Breakdown voltage of a spherical junction corner

TERMS AND PREMISES

▸ The statement. A one-sided p⁺n junction with a spherical corner of radius a breaks down at a voltage BV_sph. A plane junction on the same n layer breaks down at BV_plane, with a depletion width W. For an ionisation rate α = AE⁷, with E the field strength and A a constant, the premises P1 to P4 below give

BV_sph/BV_plane = h² + 2he − (h³ + 3eh²)^(2/3),
with h = a/W and e = (13/(8h))^(1/7).   (1)

Here e is a pure number, which will emerge as the ratio of the two junction fields at breakdown. The elementary charge is written q.

▸ At "corner" (P1). Let an implant through a rectangular mask opening reach a depth a and spread the same distance sideways. Its boundary then consists of a flat floor, quarter cylinders along the edges and an octant of a sphere of radius a at each corner. The premise is that the octant has the field of a complete sphere: radial, and a function of the distance r from the centre, in a medium of constant scalar permittivity ε. No surface charge, field plate or guard ring acts on it.

▸ At "one-sided" (P2). The p⁺ region is an equipotential body whose charge lies on its surface. The n region has a uniform density N of ionised donors. It is empty of carriers from r = a to the depletion edge r = b, neutral and free of field beyond, and thick enough to hold each depletion layer considered. We abbreviate

g = qN/ε,

which has the dimension of field per length. Under reverse bias the field points towards the p⁺ region, and E denotes its magnitude. The voltage V is the whole potential difference across the depleted layer, built-in part included. The field at the corner surface is E_m, and the field at the plane junction at breakdown is E_pl.

▸ At "ionisation rate" (P3). An electron or a hole makes α pairs per unit path, with the same α = AE⁷ for both carriers and for all directions, E being the local field. The carriers do not recombine in the depleted layer, and their charge is left out of the field.

▸ Why the breakdown condition has no area factor. Let I_n(r) and I_p(r) be the magnitudes of the electron and hole currents through the whole sphere of radius r. Electrons drift outward and holes inward, and in the steady state I = I_n + I_p is the same at every r. Each carrier that crosses a shell of thickness dr makes α dr pairs, whatever the area of the shell, so dI_n = αI dr. Across the layer this gives I_n(b) − I_n(a) = IJ, where J = ∫ α dr is the ionisation integral. The currents that enter the layer add up to I₀ = I_n(a) + I_p(b). Hence I = I_n(b) + I_p(b) = I₀ + IJ, or I = I₀/(1 − J). Breakdown is defined as the divergence of I/I₀:

J = ∫ AE⁷ dr = 1.   (2)

The same argument holds for a plane layer.

▸ The premise that the formula does not display (P4). In the corner's ionisation integral the field is replaced by that of the charged p⁺ sphere without the donors, E_m(a/r)², continued to infinity. The donors are kept in the voltage and in the relation between E_m and b. The error that P4 causes is bounded after the two derivations, and the bound closes as h tends to zero.

FIRST DERIVATION: INTEGRATING THE FIELD PROFILE

▸ Where the 8 comes from. In a plane layer of width w, with x measured from the junction, Poisson's equation reads dE/dx = −g, with E = 0 at x = w. So E = g(w − x), and the two integrals from 0 to w are

V = ∫ E dx = gw²/2,
J = Ag⁷ ∫ (w − x)⁷ dx = Ag⁷w⁸/8.

Condition (2) picks out the width w = W, and

E_pl = gW,   BV_plane = gW²/2,   A E_pl⁷ W = 8.   (3)

The triangular profile thus ionises as much as its peak field would over a length W/8.

▸ The field at the corner. In spherical symmetry Poisson's equation for the magnitude of the inward field is

(1/r²) d(r²E)/dr = −g.

One integration gives r²E = constant − gr³/3, and E(b) = 0 fixes the constant:

E(r) = g(b³ − r³)/(3r²).   (4)

Setting r = a gives E_m = g(b³ − a³)/(3a²). Solved for the depletion edge, this is

b³ = a³ + 3a²E_m/g.   (5)

▸ The voltage, with the lower limit kept. Integration of (4) from a to b gives

V = (g/3)[b³(1/a − 1/b) − (b² − a²)/2]
= (g/6)(2b³/a − 3b² + a²).

By (5), 2b³/a = 2a² + 6aE_m/g. The two terms in a² combine to 3a², and

V = ga²/2 + aE_m − gb²/2.   (6)

Equations (5) and (6) hold at any reverse bias, since neither has used the ionisation rate.

▸ Where the 13 comes from. Under P4 the integrand of (2) is AE_m⁷(a/r)¹⁴. From r = a to infinity,

J = AE_m⁷a¹⁴ ∫ r⁻¹⁴ dr = AE_m⁷a/13.

At breakdown, therefore,

A E_m⁷ a = 13.   (7)

The corner ionises as much as its peak field would over a length a/13. Equation (7) does not contain N, so under P4 the breakdown field of the corner is set by A and a.

▸ Why A drops out. Division of (7) by the last equation of (3) leaves (E_m/E_pl)⁷ h = 13/8, so E_m/E_pl = e at breakdown. For any junction field write y = E_m/E_pl, so that E_m = ygW. Equation (5) becomes (b/W)³ = h³ + 3yh². Division of (6) by BV_plane = gW²/2 then gives

V/BV_plane = G(h, y) = h² + 2hy − (h³ + 3yh²)^(2/3).   (8)

At y = e this is (1). The constant A and the doping affect the ratio through W, and so through the single number h.

SECOND DERIVATION: SCALING AND MOVING THE BOUNDARIES

▸ What replaces the integrals. This route starts again from P1 to P4 and (2), and uses none of (3) to (8). Its tool is Euler's theorem. If a differentiable function obeys f(λa, λb) = λⁿf(a, b) for all positive λ, differentiation with respect to λ at λ = 1 gives

n f = a ∂f/∂a + b ∂f/∂b.   (9)

For a function of one length the second term is absent. Dimensional analysis supplies the degree n, and small displacements of the boundaries supply the derivatives. The function itself then follows by algebra.

▸ What happens when the junction is moved. Advance the p⁺ surface by a small distance δ into the depleted layer, holding the depletion edge fixed. The body absorbs a thin sheet of donors, and by neutrality its negative charge falls by the charge of that sheet. The net charge behind any surface farther out is unchanged, so by Gauss's law and the symmetry the field in the remaining layer is unchanged. The voltage and the ionisation integral lose just the contribution of the absorbed sheet. With E_j the field at the junction, to first order in δ,

ΔV = −E_j δ,   ΔJ = −AE_j⁷ δ.   (10)

The same rule holds for a charged sphere without donors that is enlarged at fixed charge, since its outer field is also unchanged.

▸ The 8 as a degree of homogeneity. A plane layer has one length, its width w, and its field is proportional to g. On dimensional grounds V is a constant times gw², and J is a constant times Ag⁷w⁸. Their degrees in w are 2 and 8. Advancing the junction reduces w by δ, so (10) gives dV/dw = E_j and dJ/dw = AE_j⁷. Euler's theorem turns these into

V = wE_j/2,   J = wAE_j⁷/8.

The p⁺ surface carries a charge of magnitude qNw per unit area, and the field at a conducting surface is that charge density divided by ε, so E_j = gw. At breakdown, where J = 1 and w = W,

E_pl = gW,   BV_plane = gW²/2,   8 = W A E_pl⁷.   (11)

▸ The 13 as a degree of homogeneity. Under P4 the ionisation integral belongs to a sphere of radius a and charge −Q in a uniform dielectric. It is finite: each doubling of the radius doubles the path and quarters the field, so successive shells contribute in the ratio 2/4⁷ = 2⁻¹³ and form a convergent geometric series.

The integral is proportional to A(Q/ε)⁷. Now A has the dimension 1/(length × field⁷), and Q/ε has the dimension field × length². Their combination A(Q/ε)⁷ is a length to the power 13. Since J is a pure number and a is the sole length available, J is a constant times A(Q/ε)⁷a⁻¹³, of degree −13 in a. Rule (10) gives dJ/da = −AE_m⁷ at fixed Q, and Euler's theorem gives −13J = −aAE_m⁷. At breakdown

13 = a A E_m⁷.   (12)

Comparison with (11) gives E_m = egW, with e as defined in (1).

▸ The voltage from two derivatives. With the donors restored, V is g times a function of a and b with the dimension of length squared, so it has degree 2. Its derivative with respect to a is given by (10).

For the other derivative, move the depletion edge outward by db at fixed a. This uncovers a donor charge dQ = 4πb²qN db at radius b and puts −dQ on the p⁺ sphere. By superposition the added voltage is that of a spherical capacitor with these charges, dQ/C, where C = 4πεab/(b − a). Thus

∂V/∂a = −E_m,   ∂V/∂b = gb(b − a)/a.   (13)

Euler's theorem with n = 2 now gives

V = (−aE_m + gb³/a − gb²)/2.

▸ Closing with the charge balance. The charge on the p⁺ sphere has the magnitude 4πa²εE_m and equals the donor charge (4π/3)qN(b³ − a³). Rearranged, this says

gb³/a = ga² + 3aE_m.   (14)

Insertion into the expression for V leaves

V = (ga² + 2aE_m − gb²)/2.   (15)

At breakdown put a = hW and E_m = egW. Then (14) gives b³ = (h³ + 3eh²)W³. Dividing (15) by BV_plane = gW²/2 yields h² + 2he − (h³ + 3eh²)^(2/3), which is (1).

WHAT EACH ROUTE ASSUMES

▸ Common ground. Both routes use spherical symmetry (P1), the depleted layer with uniform doping (P2), equal local ionisation rates (P3) and the bare-sphere field in the ionisation integral (P4). Their agreement checks the algebra and the numbers 8 and 13. It does not test P4, because each route has used it.

▸ The first route. It needs Poisson's equation in differential form, the boundary condition E(b) = 0 and the field at every point of the layer. Uniform doping enters as a constant source term. The seventh power enters in the evaluation of the two ionisation integrals, and its electrostatic results (4) to (6) hold for any ionisation law.

▸ The second route. It does without the profile of the depleted layer, and needs Gauss's law, superposition, the capacitance of concentric spheres and homogeneity. Homogeneity requires that the problem contain no further length: a grading length of the doping would add its own term to (9). It also requires that α be a pure power of E, since a characteristic field in the ionisation law would form a dimensionless ratio with the junction field and leave the degree of J undetermined. For a power Eⁿ with n > 1/2, the same counting gives the degrees n + 1 and −(2n − 1), which are 8 and −13 at n = 7.

▸ The direction of the error in P4. Put u = r/a and s = ga/(3E_m), so that s = h/(3y). With (5), the full field (4) becomes

E/E_m = u⁻² − s(u − u⁻²).   (16)

The first term is the field of P4. The second is the screening by the donors, and it brings the field to zero at u = b/a = (1 + 1/s)^(1/3). With the full field, J = AE_m⁷a φ(s), where φ(s) is the integral of the seventh power of (16) from u = 1 to b/a. Screening lowers the integrand and shortens the range, so φ decreases with s and φ(s) < 1/13.

▸ The size of that error. The function max(z, 0)⁷ is convex and therefore lies on or above its tangent at z = u⁻². Take z to be the right side of (16), which is negative beyond b/a, and integrate from u = 1 to infinity:

φ(s) ≥ ∫ [u⁻¹⁴ − 7s u⁻¹²(u − u⁻²)] du = 1/13 − 7s(1/10 − 1/13).

The two bounds together are

1 − (21/10)s ≤ 13φ(s) < 1.   (17)

Let e_f be the value of y at which the full field gives J = 1. By (3), J = 8hy⁷φ, so

13 φ(h/(3e_f)) e_f⁷ = e⁷.   (18)

The left side increases with e_f, so the root is unique. The upper bound in (17) gives e_f > e. Then s < h/(3e), and the lower bound gives e_f ≤ e_u, where

e_u = e [1 − 7h/(10e)]^(−1/7), provided 7h < 10e.

The voltage rises with the junction field, because ∂G/∂y = 2h(1 − a/b) is positive. The breakdown voltage BV_full that follows from P1 to P3 without P4 therefore satisfies

G(h, e) < BV_full/BV_plane ≤ G(h, e_u).   (19)

Equation (1) is thus a lower bound within the spherical model. Since h/e is proportional to h^(8/7), the ratio e_u/e tends to 1 as h tends to zero.

▸ Why the donors cannot be dropped from the voltage as well. Equation (6) can be written V = aE_m − g(b² − a²)/2. The first term is the voltage of the bare sphere relative to infinity, and it supplies 2he in (1). The second is the potential that the donor shell produces in its own cavity. With b/a = (1 + 1/s)^(1/3), the donors remove the fraction

g(b² − a²)/(2aE_m) = (3/2)[s^(1/3)(1 + s)^(2/3) − s]   (20)

of the bare-sphere voltage. For small s this goes as the cube root of s, whereas by (17) the fraction they remove from J is at most (21/10)s.

▸ Why (1) does not describe the passage to a plane junction. Poisson's equation at the corner can be written dE/dr = −g − 2E/r. The field therefore falls faster than in a plane layer with the same junction field, and breakdown needs e_f > 1 at every h. The e of (1) drops below 1 for h > 13/8. For such radii the junction field has to be taken from (18) and inserted in (8).

▸ Evaluating φ. The right side of (16) is (1 + s)u⁻² − su. The binomial expansion of its seventh power integrates term by term to

φ(s) = Σ C(7, k)(1 + s)^(7−k)(−s)^k [(1 + 1/s)^((3k−13)/3) − 1]/(3k − 13),   (21)

where k runs from 0 to 7 and C(7, k) is the binomial coefficient. With (21), equation (18) has the single unknown e_f.

A MODEL DIODE

▸ The inputs. A 4H-SiC test diode is represented by a model that obeys P1 to P3, with a plane breakdown voltage of 6.5 kV and an implant depth, equal to the corner radius, of 1.5 µm. The model has an assumed relative permittivity of 10 and an assumed donor density of 2 × 10¹⁵ cm⁻³. All the values that follow are the model's. Equation (3) gives W = 59.9 µm and E_pl = 2.17 MV/cm, and it fixes the constant of the ionisation law at A = 5.91 × 10⁻⁴² cm⁶/V⁷.

▸ A higher field at a lower voltage. Here h = 0.0250 and e = 1.82. The corner breaks down at a junction field of 3.94 MV/cm, above the plane value, with its depletion edge at b = 9.04 µm. The three terms of (1) give

BV_sph/BV_plane = 0.00063 + 0.09086 − 0.02273 = 0.06876,

so BV_sph = 447 V. At this voltage the plane layer under the floor of the implant has a junction field of 0.569 MV/cm. Its ionisation integral scales as w⁸, hence as V⁴, and has reached 2.2 × 10⁻⁵.

▸ The two effects of the donors. At this corner s = 0.00460. By (20) the donors remove 24.3 % of the bare-sphere voltage, while by (17) they remove at most 0.97 % of the ionisation integral. The upper end of the bracket (19) lies 0.15 % above the lower end.

▸ Larger radii on the same layer. The table gives the voltage from (1), the full-field voltage from (18), (21) and (8), and the upper bound from (19).

a (µm) | h | BV_sph (V) | BV_full (V) | upper bound (V)
1.5 | 0.0250 | 446.9 | 447.6 | 447.6
5 | 0.0834 | 1040.9 | 1047.4 | 1047.8
15 | 0.250 | 2001.8 | 2047.0 | 2055.6

From row to row the breakdown voltage rises and the bracket widens. At a = 15 µm the full-field voltage exceeds that of (1) by 2.3 %, and it is still less than half of BV_plane.

The bracket (19) is plotted against the corner radius on the same layer, with BV_plane = 6.5 kV and W = 59.9 µm held fixed, together with the full-field voltage from (18), (21) and (8). For radii of a few micrometres the three curves can hardly be told apart, so P4 costs almost nothing where the corner lowers the voltage most. As a approaches W the bracket opens and (1) falls visibly below BV_full, while all three curves stay well under BV_plane.

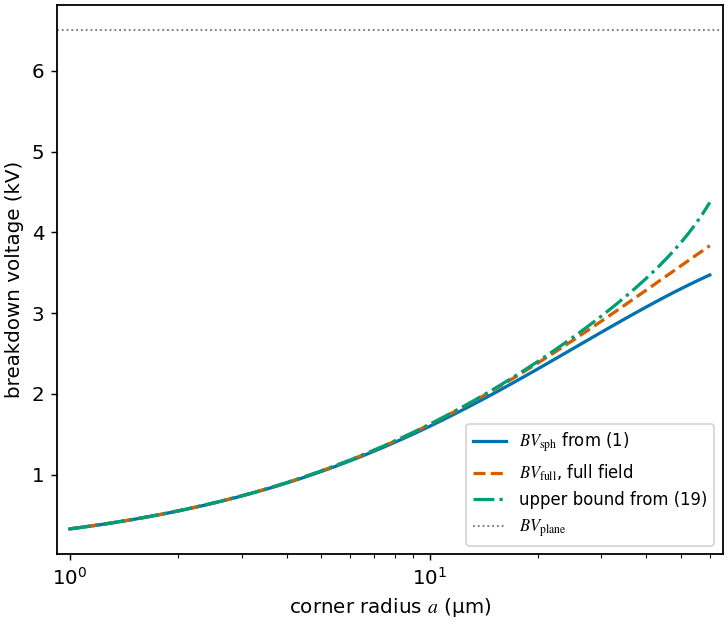

